# Exchange of trichlorosilane and dichlorosilane through SiCl₂

Two reversible gas reactions share the intermediate $\mathrm{SiCl_2}$:

$$\mathrm{SiHCl_3}\;\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\;\mathrm{SiCl_2}+\mathrm{HCl},\qquad
\mathrm{SiH_2Cl_2}\;\underset{k_{-2}}{\overset{k_2}{\rightleftharpoons}}\;\mathrm{SiCl_2}+\mathrm{H_2}.$$

The first reaction run forward and the second run backward add up to

$$\mathrm{SiHCl_3}+\mathrm{H_2}\rightleftharpoons\mathrm{SiH_2Cl_2}+\mathrm{HCl}.$$

The aim is the net rate of this exchange, written without the concentration of $\mathrm{SiCl_2}$. At each stop marked **Predict**, write down your answer before reading on.

## Premises and notation

1. The gas is uniform, and its temperature is fixed.
2. Both reactions follow mass action in both directions. The constants $k_1,k_2$ are first order and $k_{-1},k_{-2}$ are second order. All four are positive and belong to the stated temperature and gas pressure.
3. $\mathrm{SiCl_2}$ is formed and consumed by these two reactions alone.
4. The concentrations of the other four species are held constant by supply and removal.

The concentrations are number densities:

$$a=[\mathrm{SiHCl_3}],\quad b=[\mathrm{SiH_2Cl_2}],\quad h=[\mathrm{HCl}],\quad g=[\mathrm{H_2}],\quad s=[\mathrm{SiCl_2}].$$

The first four are positive. A rate counts as positive when it runs from $\mathrm{SiHCl_3}$ towards $\mathrm{SiH_2Cl_2}$.

## Step 1: One rate for each reaction

**Predict:** Which two terms make up the net rate at which $\mathrm{SiHCl_3}$ turns into $\mathrm{SiCl_2}$?

Decomposition contributes $k_1a$, and recombination with HCl takes back $k_{-1}hs$. Hence

$$r_1=k_1a-k_{-1}hs. \tag{1}$$

In the second reaction, the positive direction is the insertion of $\mathrm{SiCl_2}$ into $\mathrm{H_2}$. The net rate at which $\mathrm{SiCl_2}$ turns into $\mathrm{SiH_2Cl_2}$ is therefore

$$r_2=k_{-2}gs-k_2b. \tag{2}$$

$\mathrm{SiCl_2}$ gains $r_1$ and loses $r_2$, so that

$$\frac{ds}{dt}=r_1-r_2=k_1a+k_2b-Ds,\qquad D=k_{-1}h+k_{-2}g. \tag{3}$$

The quantity $D$ is the total rate, per $\mathrm{SiCl_2}$ molecule, of consumption by HCl and $\mathrm{H_2}$.

## Step 2: The stationary concentration

**Predict:** Equation (3) has a constant source and a loss proportional to $s$. What does $s$ do as time passes?

Setting $ds/dt=0$ gives one stationary value, because $D>0$:

$$s_*=\frac{k_1a+k_2b}{k_{-1}h+k_{-2}g}. \tag{4}$$

With $k_1a+k_2b=Ds_*$, equation (3) becomes $d(s-s_*)/dt=-D(s-s_*)$. Its solution from a starting value $s_0$ is

$$s(t)=s_*+(s_0-s_*)e^{-Dt}. \tag{5}$$

The stationary state is thus approached from every starting value, with time constant $1/D$. This argument uses the constancy of $a,b,h,g$ and does not require $s_*$ to be small compared with $a$ or $b$.

## Step 3: The net exchange rate

In the stationary state $r_1=r_2$. Call the common value $r$.

**Predict:** Insert (4) into (1) and use the common denominator $D$. Which product cancels?

The substitution gives

$$r=k_1a-k_{-1}h\,\frac{k_1a+k_2b}{D}
=\frac{k_1a\,(k_{-1}h+k_{-2}g)-k_{-1}h\,(k_1a+k_2b)}{D}.$$

The product $k_1k_{-1}ah$ appears once with each sign and cancels. It describes $\mathrm{SiHCl_3}$ that decomposes and is formed again by HCl, which produces no exchange. What remains is

$$\boxed{\,r=\frac{k_1k_{-2}[\mathrm{SiHCl_3}][\mathrm{H_2}]-k_{-1}k_2[\mathrm{HCl}][\mathrm{SiH_2Cl_2}]}{k_{-1}[\mathrm{HCl}]+k_{-2}[\mathrm{H_2}]}\,} \tag{6}$$

The numerator has the unit of a concentration times $D$ times a first-order rate constant. Division by $D$ leaves concentration per time, as a rate requires.

### A second route to the same result

**Predict:** By which factors must (1) and (2) be multiplied so that $s$ drops out of their sum?

Multiply (1) by $k_{-2}g$ and (2) by $k_{-1}h$. The terms in $s$ are then equal and opposite, and

$$k_{-2}g\,r_1+k_{-1}h\,r_2=k_1k_{-2}ag-k_{-1}k_2hb. \tag{7}$$

This identity holds at every instant, stationary or not. When $r_1=r_2=r$, its left side is $Dr$, and (6) follows again.

## Step 4: Reading the result as a competition

Of the $\mathrm{SiCl_2}$ molecules consumed, the fraction that reacts with $\mathrm{H_2}$ is

$$\varphi=\frac{k_{-2}g}{k_{-1}h+k_{-2}g},$$

and the fraction $1-\varphi$ reacts with HCl.

**Predict:** Express $r$ through $\varphi$ and the two decomposition rates.

Splitting (6) into its two terms gives

$$r=\varphi\,k_1a-(1-\varphi)\,k_2b. \tag{8}$$

The first term counts $\mathrm{SiCl_2}$ that comes from $\mathrm{SiHCl_3}$ and ends as $\mathrm{SiH_2Cl_2}$. The second counts the opposite passage. Since $0<\varphi<1$, the rate is bounded:

$$-k_2b<r<k_1a.$$

The bounds are approached when one partner of $\mathrm{SiCl_2}$ is removed. With the rate constants held fixed, $h\to0$ gives $\varphi\to1$ and $r\to k_1a$, while $g\to0$ gives $\varphi\to0$ and $r\to-k_2b$.

**Predict:** Does added $\mathrm{H_2}$ raise or lower $r$? What does added HCl do?

Equation (8) can be written $r=\varphi(k_1a+k_2b)-k_2b$. Differentiating $\varphi$ at fixed rate constants yields

$$\frac{\partial r}{\partial g}=\frac{k_{-1}k_{-2}h\,(k_1a+k_2b)}{D^2}>0,\qquad
\frac{\partial r}{\partial h}=-\frac{k_{-1}k_{-2}g\,(k_1a+k_2b)}{D^2}<0.$$

Added $\mathrm{H_2}$ shifts the exchange towards $\mathrm{SiH_2Cl_2}$, and added HCl shifts it towards $\mathrm{SiHCl_3}$.

## Step 5: Where the exchange changes direction

Define the reaction quotient and a ratio of rate constants:

$$Q=\frac{bh}{ag},\qquad K=\frac{k_1k_{-2}}{k_{-1}k_2}.$$

Factoring the first term out of the numerator of (6) gives

$$r=\frac{k_1k_{-2}ag}{D}\left(1-\frac{Q}{K}\right). \tag{9}$$

The factor in front is positive, so the sign of $r$ is the sign of $K-Q$.

**Predict:** What is the thermodynamic meaning of $K$?

At chemical equilibrium each reaction is balanced separately: $k_1a=k_{-1}hs$ and $k_2b=k_{-2}gs$. Dividing the first equation by the second eliminates $s$ and gives $Q=K$. Thus $K$ is the concentration equilibrium constant of the overall exchange. It has no unit, because two molecules stand on each side.

For equal chlorosilane concentrations, $a=b$, the quotient reduces to $Q=h/g$. The exchange then reverses at

$$h_0=Kg. \tag{10}$$

Below $h_0$ it produces $\mathrm{SiH_2Cl_2}$, and above $h_0$ it produces $\mathrm{SiHCl_3}$.

## Numerical illustration

Consider a model gas at 1250 K in which $\mathrm{H_2}$ has a partial pressure of 20 Torr. $\mathrm{SiHCl_3}$ and $\mathrm{SiH_2Cl_2}$ are each held at 0.001 Torr, and HCl is held at 0.05 Torr. The rate constants at these conditions are assumed parameters of the model:

| Constant | Assumed value |
|---|---|
| $k_1$ | 10 s⁻¹ |
| $k_{-1}$ | 10⁻¹⁶ cm³ s⁻¹ |
| $k_2$ | 2 s⁻¹ |
| $k_{-2}$ | 10⁻¹⁹ cm³ s⁻¹ |

The rates below are therefore results of the model.

**Predict:** In which direction does the exchange run?

The assumed constants give $K=$ 0.00500, and the pressures give $Q=$ 0.00250. Since $Q<K$, the exchange runs from $\mathrm{SiHCl_3}$ to $\mathrm{SiH_2Cl_2}$.

**Concentrations.** The ideal-gas law, $n=p/(k_\mathrm{B}T)$, gives

- $a=b=$ 7.73 × 10¹² cm⁻³,
- $h=$ 3.86 × 10¹⁴ cm⁻³,
- $g=$ 1.55 × 10¹⁷ cm⁻³.

**Competition for SiCl₂.** The consumption rates per molecule are

- $k_{-1}h=$ 0.0386 s⁻¹ with HCl,
- $k_{-2}g=$ 0.0155 s⁻¹ with $\mathrm{H_2}$.

Their sum is $D=$ 0.0541 s⁻¹, so the time constant in (5) is 18.5 s. The fraction that reacts with $\mathrm{H_2}$ is $\varphi=$ 0.286.

**Stationary SiCl₂.** Equation (4) gives $s_*=$ 1.71 × 10¹⁵ cm⁻³, a partial pressure of 0.222 Torr. This exceeds the pressure of either chlorosilane. The stationary state still applies, because the chlorosilane concentrations are held constant.

**Net rate.** The two terms of (8) are

- $\varphi k_1a=$ 2.21 × 10¹³ cm⁻³ s⁻¹,
- $(1-\varphi)k_2b=$ 1.10 × 10¹³ cm⁻³ s⁻¹.

Their difference is the net exchange rate:

$r=$ **1.10 × 10¹³ cm⁻³ s⁻¹**, from $\mathrm{SiHCl_3}$ to $\mathrm{SiH_2Cl_2}$.

To hold the concentrations constant, $\mathrm{SiHCl_3}$ and $\mathrm{H_2}$ must each be supplied at this rate, and $\mathrm{SiH_2Cl_2}$ and HCl must each be removed at it.

**Predict:** To what pressure must HCl be raised to stop the net exchange, with the other held pressures unchanged?

At fixed temperature, pressures are proportional to concentrations, so (10) gives $p_{\mathrm{HCl},0}=Kp_{\mathrm{H_2}}=$ 0.100 Torr. Beyond this pressure, with the same rate constants, the model converts $\mathrm{SiH_2Cl_2}$ into $\mathrm{SiHCl_3}$.

The HCl pressure is varied in the plot of the net rate $r$, with the temperature held at 1250 K, $\mathrm{H_2}$ at 20 Torr, each chlorosilane at 0.001 Torr and the rate constants at their values in the table. As HCl is added, $r$ falls from near its upper bound $k_1a$ towards its lower bound $-k_2b$. It passes through zero at $p_{\mathrm{HCl},0}=$ 0.100 Torr, where the exchange changes direction.

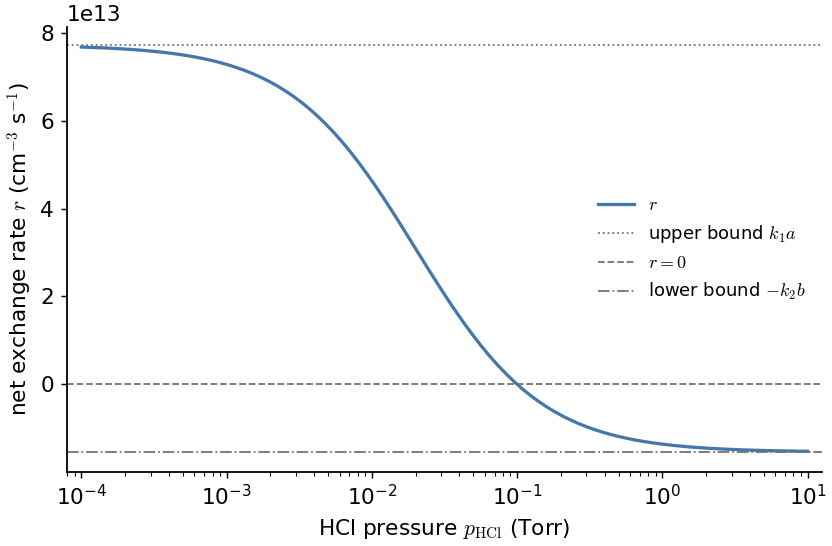

